Why does an inductive discharge obey η ≤ k²Q/(2 + k²Q)?

I have a planar coil driving a processing plasma at 13.56 MHz. The unloaded quality factor of the coil is Q = 200, and its coupling coefficient to the plasma current is k = 0.3. I was told that the fraction η of the coil-circuit power that reaches the plasma by induction cannot exceed k²Q/(2 + k²Q), whatever the plasma resistance. Where does the 2 come from, and when is the bound reached? I would like to see two independent derivations, and what each of them assumes.

ANSWER

For your coil k²Q = 18, so the bound is η ≤ 0.900. The 2 comes from a compromise: a plasma loop of low resistance carries a current limited by its own inductance, and a loop of high resistance carries little current. The best case lies where resistance and inductive reactance are equal.

Conventions. Every oscillating quantity is the real part of a complex peak amplitude times exp(jωt), so average powers carry a factor 1/2. The coil has inductance L₁ and series resistance R₁, with Q = ωL₁/R₁. R₁ contains all losses of the coil circuit and keeps its unloaded value when the plasma is present. If P₁ is the average power lost in R₁ and P the average power absorbed by the plasma through induction, then

η = P/(P₁ + P) = g/(1 + g), with g = P/P₁.

Since dη/dg = 1/(1 + g)² > 0, an upper bound on g gives an upper bound on η. Both derivations therefore aim at g ≤ k²Q/2.

DERIVATION 1: THE PLASMA AS A TRANSFORMER SECONDARY

Treat the plasma current as one closed loop, a uniform channel of length ℓ and cross-section A. Electrons of density n, mass m and charge −e collide at frequency ν, so the resistivity is

1/σ = m(ν + jω)/(ne²).

Multiplying by ℓ/A gives the channel impedance Rₚ + jωLₑ, where

Rₚ = ℓmν/(ne²A) and Lₑ = Rₚ/ν.

Lₑ is the contribution of electron inertia. The loop also has a magnetic inductance L₂ and a mutual inductance M = k√(L₁L₂) with the coil. Kirchhoff's voltage law for the two circuits reads

V₁ = (R₁ + jωL₁)I₁ + jωM I₂
0 = jωM I₁ + [Rₚ + jω(L₂ + Lₑ)]I₂.

The second equation gives

I₂ = −jωM I₁/[Rₚ + jω(L₂ + Lₑ)].

Inserting this in the first gives the impedance at the coil terminals:

V₁/I₁ = R₁ + jωL₁ + ω²M²/[Rₚ + jω(L₂ + Lₑ)].

Its real part is R₁ + Rᵣ, with the reflected resistance

Rᵣ = ω²M²Rₚ/[Rₚ² + ω²(L₂ + Lₑ)²].

The plasma power is P = ½Rₚ|I₂|² = ½Rᵣ|I₁|², and the coil loss is P₁ = ½R₁|I₁|². Hence g = Rᵣ/R₁.

Now put M² = k²L₁L₂ and R₁ = ωL₁/Q, and define x = Rₚ/(ωL₂) and s = Lₑ/L₂. Then

g = k²Q x/[x² + (1 + s)²].

Because s ≥ 0, the denominator is at least x² + 1. Because (x − 1)² ≥ 0, x² + 1 is at least 2x. Therefore

g ≤ k²Q/2, and so η ≤ (k²Q/2)/(1 + k²Q/2) = k²Q/(2 + k²Q).

For k > 0, equality requires both steps to be equalities: s = 0, meaning no electron inertia, and x = 1, meaning Rₚ = ωL₂.

What inertia costs. At a given collision frequency, s is tied to x. With w = ω/ν, the relation Lₑ = Rₚ/ν gives s = wx, and

g = k²Q/[(1 + w²)x + 1/x + 2w].

The first two terms in the bracket have the product 1 + w², so their sum is at least 2√(1 + w²), with equality at x = 1/√(1 + w²). This gives the tighter bound

η ≤ k²Q/{k²Q + 2[w + √(1 + w²)]}.

It tends to the original bound as w → 0. For any finite ν it lies below it, so the original bound is then approached but not reached.

DERIVATION 2: AN ENERGY BALANCE FOR THE FIELDS

This route uses no equivalent circuit for the plasma. The current density J may be spread over the plasma volume in any pattern, and n and ν may vary with position.

Let A₁ and B₁ be the vector potential and magnetic field of the coil current, and A₂ and B₂ those of the plasma current. With ρ = mν/(ne²), the local Ohm's law is

ρJ + jω(m/ne²)J = E = −∇φ − jω(A₁ + A₂).

Take the scalar product with J∗ and integrate over the plasma. The potential term vanishes, because ∇·J = 0 inside the plasma and no current crosses its boundary. After multiplication by 1/2,

½∫ρ|J|²dV + ½jω∫(m/ne²)|J|²dV + ½jω∫A₂·J∗dV = −½jω∫A₁·J∗dV.   (1)

The integrals with vector potentials can be turned into field integrals. From ∇×B₂∗ = μ₀J∗ and the identity

∇·(A×B₂∗) = B₂∗·(∇×A) − A·(∇×B₂∗),

integrated over all space, one gets

∫A·J∗dV = (1/μ₀)∫B·B₂∗dV.

The surface term at infinity drops out because A falls off at least as 1/r² and B₂ at least as 1/r³ for bounded, closed currents.

Define the time-averaged energies

U₁ = (1/4μ₀)∫|B₁|²dV, field of the coil current
U₂ = (1/4μ₀)∫|B₂|²dV, field of the plasma current
K = ¼∫(m/ne²)|J|²dV, kinetic energy of the oscillating electrons

and the coupling coefficient as the normalised overlap of the two fields,

k = |∫B₁·B₂∗dV| / √(∫|B₁|²dV ∫|B₂|²dV).

For a current pattern of fixed shape and uniform phase this is |M|/√(L₁L₂), the k of the first derivation. The Cauchy–Schwarz inequality gives k ≤ 1.

The first term of (1) is the absorbed power P. The left side is therefore P + 2jω(U₂ + K), and the right side has modulus 2ωk√(U₁U₂). Equating squared moduli,

P² + 4ω²(U₂ + K)² = 4ω²k²U₁U₂.

Since K ≥ 0, dropping K gives an inequality, and completing the square in U₂ gives

P² ≤ 4ω²(k²U₁U₂ − U₂²) = ω²k⁴U₁² − 4ω²(U₂ − k²U₁/2)² ≤ ω²k⁴U₁².

So the plasma can absorb at most P = ωk²U₁.

For the coil, U₁ = ¼L₁|I₁|² and P₁ = ½R₁|I₁|², so P₁ = 2ωU₁/Q. Dividing,

g = P/P₁ ≤ k²Q/2,

which again gives η ≤ k²Q/(2 + k²Q).

Equality requires K = 0 and U₂ = k²U₁/2. The energy balance then yields P = 2ωU₂. For a single loop, P = ½Rₚ|I₂|² and 2ωU₂ = ½ωL₂|I₂|², so this condition is Rₚ = ωL₂, in agreement with the first derivation.

NUMBERS FOR YOUR COIL

With k = 0.3 and Q = 200, the reflected resistance is at most 9 times R₁. The ceiling η = 0.900 leaves a fraction 0.100 of the power in the coil circuit.

Without inertia, a plasma with Rₚ = 5 ωL₂ gives η = 0.776. So does one with Rₚ = ωL₂/5, because x/(x² + 1) is unchanged when x is replaced by 1/x.

To include inertia, take a model plasma with an assumed collision frequency ν = 5 × 10⁷ s⁻¹. At 13.56 MHz, ω/ν = 1.70. The ceiling drops to η = 0.710, and the best plasma resistance becomes 0.506 ωL₂.

The plot below shows η against Rₚ/(ωL₂) for k = 0.3 and Q = 200, without inertia and with inertia at ω/ν = 1.70. Without inertia, the curve touches the bound at Rₚ = ωL₂ and falls off symmetrically on the logarithmic axis. With inertia, it stays below the bound, peaks at a lower resistance and loses most on the high-resistance side.

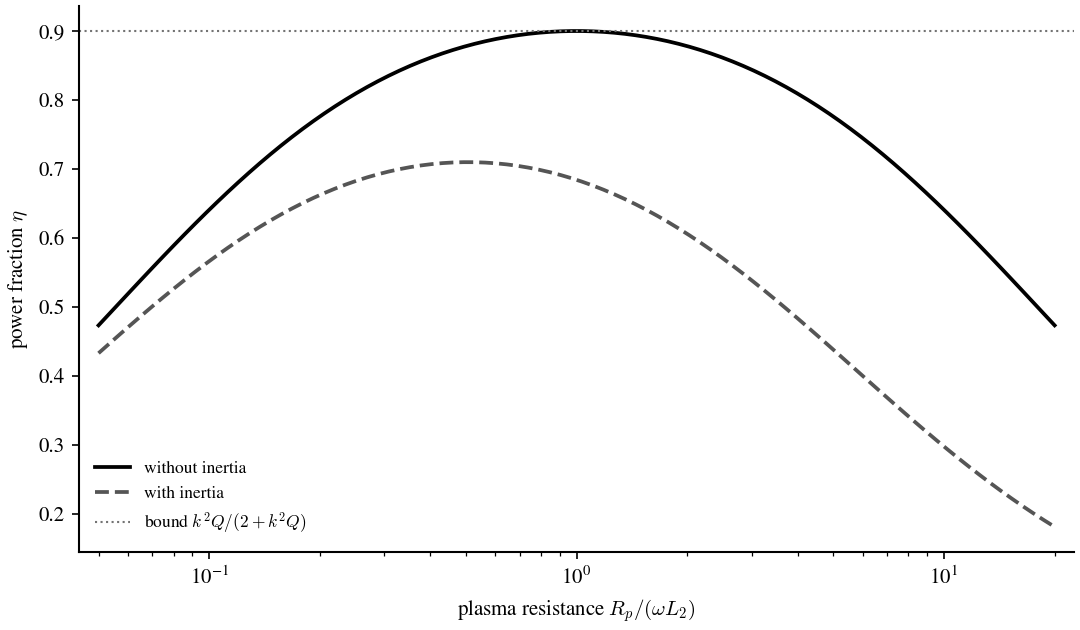

WHAT EACH DERIVATION ASSUMES

Both assume:
- a sinusoidal steady state with a linear plasma response;
- fields without radiation or displacement current, so that the coil transfers power to the plasma by induction alone;
- no other conductor carrying induced current;
- a coil whose current pattern and R₁ are unaffected by the plasma.

Derivation 1 also assumes:
- one plasma loop with a single current I₂, in a uniform channel;
- k, L₁ and L₂ held constant while Rₚ is varied to find the best case.

Derivation 2 also assumes:
- a local, scalar conductivity of cold electrons, which may vary in space;
- a divergence-free plasma current that does not cross the plasma boundary;
- k evaluated for the current pattern actually present. If the pattern changes with density or pressure, k changes with it, and the bound holds at each operating point with the k of that point.

The first derivation gives η for every value of Rₚ and shows how the bound is attained. The second shows that the bound does not depend on reducing the plasma to one loop.